# Optimum length of a lossy pair source: what moves it, and by how much

## Setting and question

A silicon strip waveguide has a linear loss of 2 dB/cm for pump, signal and idler alike. A continuous-wave pump creates photon pairs by degenerate four-wave mixing: two pump photons become one signal and one idler photon. The process is phase matched. The guide is cut at the length that gives the most intact pairs, meaning pairs whose two photons both reach the output.

**Question.** One condition is now changed: the loss, the pump power, the length, the loss of a single wave, or the phase matching. In which direction do the best length and the best pair rate move, and by what factor?

**Conventions**

- $\alpha$ is the power loss coefficient, so $P(z)=P_0e^{-\alpha z}$, with $P_0$ the pump power just inside the input. A loss of $a$ decibels per unit length means $\alpha=a\ln(10)/10$.
- $\gamma$ is the nonlinear parameter, defined here by the pair amplitude $\gamma P(z)\,dz$ created in the slice $dz$, per pair of conjugate signal and idler modes. A common constant phase is dropped.
- $B$ is the width, in ordinary frequency, of the collected signal band. The idler band is its mirror image about the pump. $B$ is taken narrow enough for one value of the phase mismatch to hold across it.
- $R$ is the rate of intact pairs at the output.

**Premises.** Loss is linear. Pumping is weak: $R$ is taken to leading order in $\gamma P_0L$, and nonlinear absorption and pump depletion by pair creation are left out.

## The reference result

Follow a pair created at $z$ in a guide of length $L$.

1. The pump power there is $P_0e^{-\alpha z}$. Two pump fields enter the creation amplitude, so it carries this full power factor.
2. Each photon survives the remaining distance with probability $e^{-\alpha(L-z)}$, hence with amplitude $e^{-\alpha(L-z)/2}$. Both survive with amplitude $e^{-\alpha(L-z)}$.
3. An intact pair leaves no record of where it was created, so the amplitudes of all slices add:

$$\Psi(L)=\gamma P_0\int_0^L e^{-\alpha z}\,e^{-\alpha(L-z)}\,dz=\gamma P_0L\,e^{-\alpha L}.$$

The integrand does not depend on $z$. A pair created early loses photons on a long way out, while a pair created late stems from a weakened pump, and the two penalties are equal.

A band of width $B$ carries $B$ modes per unit time, so

$$R=B\,(\gamma P_0L)^2e^{-2\alpha L}.$$

Then $d\ln R/dL=2/L-2\alpha$, which is positive below $L=1/\alpha$ and negative above it. The maximum is at

$$L_0=\frac1\alpha,\qquad R_0=B\left(\frac{\gamma P_0}{e\,\alpha}\right)^2 .$$

At this length each wave, sent through the whole guide, keeps the fraction $1/e$ of its power. That is a total loss of 4.34 dB per wave, whatever the loss per centimetre.

**Numbers.** The given loss means $\alpha$ = 0.461 cm⁻¹ and $L_0$ = 2.17 cm. Take a model guide with an assumed $\gamma$ = 200 W⁻¹ m⁻¹, a pump of 1 mW and a band of 100 GHz. Then $R_0$ = 2.55 × 10⁵ pairs per second. This rate rests on the assumed $\gamma$. The lengths and the rate ratios below do not.

In the reference guide $\gamma P_0L_0$ = 0.00434. None of the changes below more than doubles this product, so it stays under 1/100.

**A tool for the reasoning.** Lengthening the guide adds a new contribution at the end and weakens everything created before:

$$\frac{d\Psi}{dL}=\gamma P(L)-\alpha\Psi(L).$$

At the best length, creation at the end balances the decay of what has accumulated. A change that weakens the creation term more than the decay term makes the best length shorter.

## Change 1: all three losses are halved

The loss falls from 2 to 1 dB/cm for every wave.

**Reasoning.** The loss sets the single length scale $1/\alpha$ of the problem, so the best length doubles. At the new optimum the transmission of each wave is again $1/e$. What remains is the factor $L^2$ from coherent addition, so the rate rises fourfold.

**Calculation.** The new optimum is $L$ = 4.34 cm. The rate there is 1.02 × 10⁶ pairs per second, which is 4 times $R_0$.

If the old length $L_0$ is kept, the factor $L^2$ does not change. The gain is then

$$e^{2(\alpha-\alpha/2)L_0}=e,$$

or 2.72. The rest of the fourfold gain has to be collected by lengthening the guide.

## Change 2: pump power and facet loss

**Reasoning.** The launched power multiplies the creation term and the accumulated amplitude alike. The balance between them is untouched, so the best length stays. The rate contains two powers of $P_0$, so doubling the pump gives four times the rate.

A loss at the input facet lowers $P_0$. A loss at the output facet removes signal and idler photons after the guide. Neither depends on $L$, so neither moves the optimum.

**Calculation.** Let a facet transmit the power fraction $T$.

- At the input, $P_0\to TP_0$, so $R\to T^2R$.
- At the output, both photons must pass, each with probability $T$, so again $R\to T^2R$.

A facet loss of 1 dB, at either end, multiplies the pair rate by 0.631. In decibels, the pair rate drops by twice the facet loss.

## Change 3: the guide is cut to the wrong length

The loss is back at 2 dB/cm, and the length is $L=xL_0$.

**Reasoning.** The rate is stationary at $L_0$, so a small error enters in second order. For a large error the two sides differ: a guide that is too short loses through the power law $L^2$, and one that is too long loses through an exponential. Expect the long guide to be worse when both are wrong by the same factor.

**Calculation.**

$$\frac{R}{R_0}=f(x)=x^2e^{2(1-x)} .$$

- Twice the best length: $4e^{-2}$ = 0.541.
- Half the best length: $e/4$ = 0.680.

The order holds for every factor $x>1$. The difference

$$\ln f(x)-\ln f(1/x)=4\ln x-2x+\frac2x$$

vanishes at $x=1$ and has the slope $-2(1-1/x)^2$, which is negative for $x>1$.

Near the optimum $\ln f\approx-(x-1)^2$. A guide that is 10 % too long loses 0.934 % of the rate.

## Change 4: the pump alone becomes lossier

The pump loss doubles to $\alpha_p=2\alpha$. Signal and idler keep $\alpha$.

**Reasoning.** Extra pump loss $\delta$ multiplies the contribution from $z$ by $e^{-\delta z}$. The newest contribution, at $z=L$, suffers most. At the old optimum, creation therefore falls below decay, and the best length shrinks. Every contribution is reduced, so the rate falls too.

There is also a bound. If signal and idler loss doubled as well, the rate would drop further, to $1/4$. The answer must lie between $1/4$ and 1.

**Calculation.** Let the pair amplitude decay with $\beta=(\alpha_s+\alpha_i)/2$, where $\alpha_s$ and $\alpha_i$ are the signal and idler power losses. For $\alpha_p\ne\beta$,

$$\Psi(L)=\gamma P_0\int_0^Le^{-\alpha_pz}e^{-\beta(L-z)}dz=\gamma P_0\,\frac{e^{-\beta L}-e^{-\alpha_pL}}{\alpha_p-\beta}.$$

Setting the derivative to zero gives $\alpha_pe^{-\alpha_pL}=\beta e^{-\beta L}$, so

$$L_\mathrm{opt}=\frac{\ln(\alpha_p/\beta)}{\alpha_p-\beta},\qquad \Psi_\mathrm{max}=\frac{\gamma P_0}{\beta}\,e^{-\alpha_pL_\mathrm{opt}} .$$

The second formula is the balance of creation and decay, $\gamma P(L)=\beta\Psi$.

With $\alpha_p=2\alpha$ and $\beta=\alpha$:

- $L_\mathrm{opt}=\ln2/\alpha$ = 1.51 cm.
- $\Psi_\mathrm{max}=\gamma P_0/(4\alpha)$, so $R/R_0=(e/4)^2$ = 0.462.

If the old length is kept, the ratio is $(1-1/e)^2$ = 0.400. Shortening the guide recovers part of the loss.

## Change 5: signal and idler become lossier instead

**Reasoning.** Now the pump keeps $\alpha$, while signal and idler both go to $2\alpha$. Substitute $z\to L-z$ in the integral: $\alpha_p$ and $\beta$ trade places, and $\Psi$ is the same. The answer must equal that of Change 4, in length and in rate.

If the idler alone becomes lossier, $\beta$ rises by half as much. The signs stay the same, and the effect is smaller.

**Calculation.** For $\alpha_p=\alpha$, $\beta=2\alpha$ the formulas give $L_\mathrm{opt}=\ln2/\alpha$ and $\Psi_\mathrm{max}=\gamma P_0/(4\alpha)$, as before.

For the idler alone, $\alpha_i=2\alpha$ and $\beta=3\alpha/2$:

- $L_\mathrm{opt}=2\ln(3/2)/\alpha$ = 1.76 cm.
- $\Psi_\mathrm{max}=8\gamma P_0/(27\alpha)$, so $R/R_0=(8e/27)^2$ = 0.649.

**The reverse case.** Halve the pump loss and leave $\beta=\alpha$. This is Change 4 with pump and pair loss interchanged and both scaled down by 2. Lengths double and rates quadruple relative to that case: $L_\mathrm{opt}=2\ln2/\alpha$ = 3.01 cm and $R/R_0=(e/2)^2$ = 1.85. Halving signal and idler loss together, with the pump loss left at $\alpha$, gives the same gain.

## Change 6: a small change of one loss

**Reasoning.** Multiply all losses by a common factor $s$. Then $L_\mathrm{opt}$ scales as $s^{-1}$ and the best rate as $s^{-2}$. Near equal losses, the symmetry between $\alpha_p$ and $\beta$ splits these exponents evenly. The share of $\beta$ is split once more between signal and idler:

| Loss raised | Exponent of best length | Exponent of best rate |
|---|---|---|
| pump | −1/2 | −1 |
| signal | −1/4 | −1/2 |
| idler | −1/4 | −1/2 |
| all three | −1 | −2 |

To first order, a pump loss raised by 10 % therefore lowers the best rate by 10 % and the best length by half of that.

**Calculation.** Put $\alpha_p=r\alpha$ and $\beta=\alpha$:

$$\frac{L_\mathrm{opt}}{L_0}=\frac{\ln r}{r-1},\qquad \frac{R}{R_0}=\exp\!\left(2-\frac{2r\ln r}{r-1}\right).$$

For a rise of 10 % the best rate falls by 9.23 % and the best length by 4.69 %. The differences from the first-order prediction come from higher orders in $r-1$.

## Change 7: the phase matching is detuned

All losses are $\alpha$ again. The mismatch $\Delta k=2k_p-k_s-k_i$, with $k_p$, $k_s$, $k_i$ the propagation constants of pump, signal and idler, goes from zero to 1 rad/cm.

**Reasoning.** The contribution from $z$ now carries the phase $\Delta k\,z$. The phases run from 0 to $\Delta k\,L$, and their sum points along the middle, $\Delta k\,L/2=\theta$. The newest contribution is off by $\theta$, so it helps by a factor $\cos\theta$. The accumulated amplitude shrinks by $\sin\theta/\theta$. For $0<\theta<\pi$ one has $\cos\theta<\sin\theta/\theta$, so creation is weakened more than decay. The best length shrinks and the rate falls. The sign of $\Delta k$ does not matter.

**Calculation.** For $\Delta k>0$ the loss factor still leaves the integral:

$$|\Psi|^2=(\gamma P_0)^2e^{-2\alpha L}\,\frac{\sin^2(\Delta k\,L/2)}{(\Delta k/2)^2}.$$

The derivative vanishes at a maximum when $\tan(\Delta k\,L/2)=\Delta k/(2\alpha)$. The first solution is the highest maximum, because later ones have the same sine squared and a smaller exponential:

$$L_\mathrm{opt}=\frac{2}{\Delta k}\arctan\frac{\Delta k}{2\alpha},\qquad \frac{R}{R_0}=\frac{\alpha^2\,e^{2-2\alpha L_\mathrm{opt}}}{\alpha^2+\Delta k^2/4}.$$

Since $\arctan t<t$ and $\arctan t<\pi/2$ for $t>0$, the best length lies below both $1/\alpha$ and $\pi/\Delta k$.

Here $L_\mathrm{opt}$ = 1.65 cm and $R/R_0$ = 0.740. With the old length $L_0$ the ratio would be 0.664.

## Summary

The reference is $L_0$ = 2.17 cm. Each row changes one condition and then uses the new best length.

| Change | Best length (cm) | Length ratio | Rate ratio |
|---|---|---|---|
| all losses halved | 4.34 | 2 | 4 |
| pump power doubled | 2.17 | 1 | 4 |
| pump loss doubled | 1.51 | 0.693 | 0.462 |
| signal and idler loss doubled | 1.51 | 0.693 | 0.462 |
| idler loss doubled | 1.76 | 0.811 | 0.649 |
| pump loss halved | 3.01 | 1.39 | 1.85 |
| mismatch of 1 rad/cm | 1.65 | 0.761 | 0.740 |

Two rules cover the signs. A factor that does not depend on position or length changes the rate and leaves the best length. Added propagation loss or phase mismatch, starting from the reference guide, lowers the best rate and shortens the best length.

Which way does the maximum of the pair rate move when one condition changes? The plot shows $R/R_0$ against the guide length at fixed pump power and bandwidth, for the reference guide with 2 dB/cm for every wave, for half and twice the pump loss, and for a mismatch of 1 rad/cm. Halving the pump loss moves the maximum up and to the right of $L_0$, while doubling it or adding the mismatch moves the maximum down and to the left.

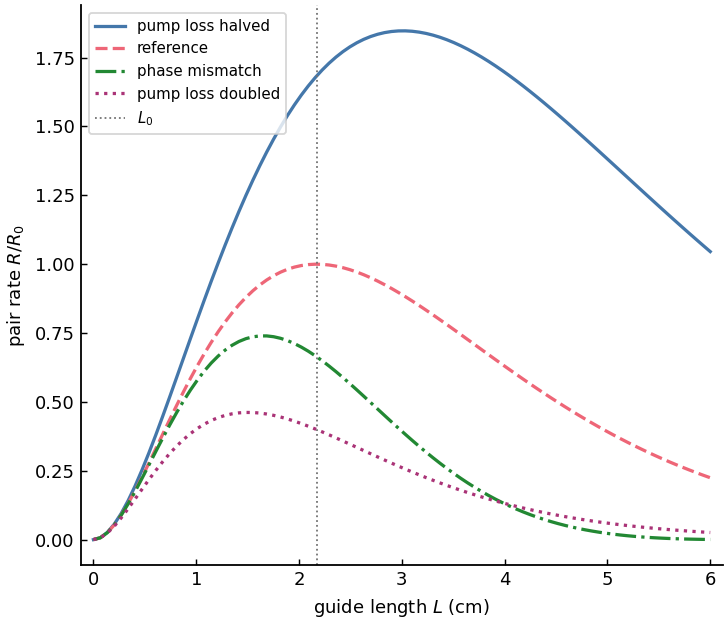

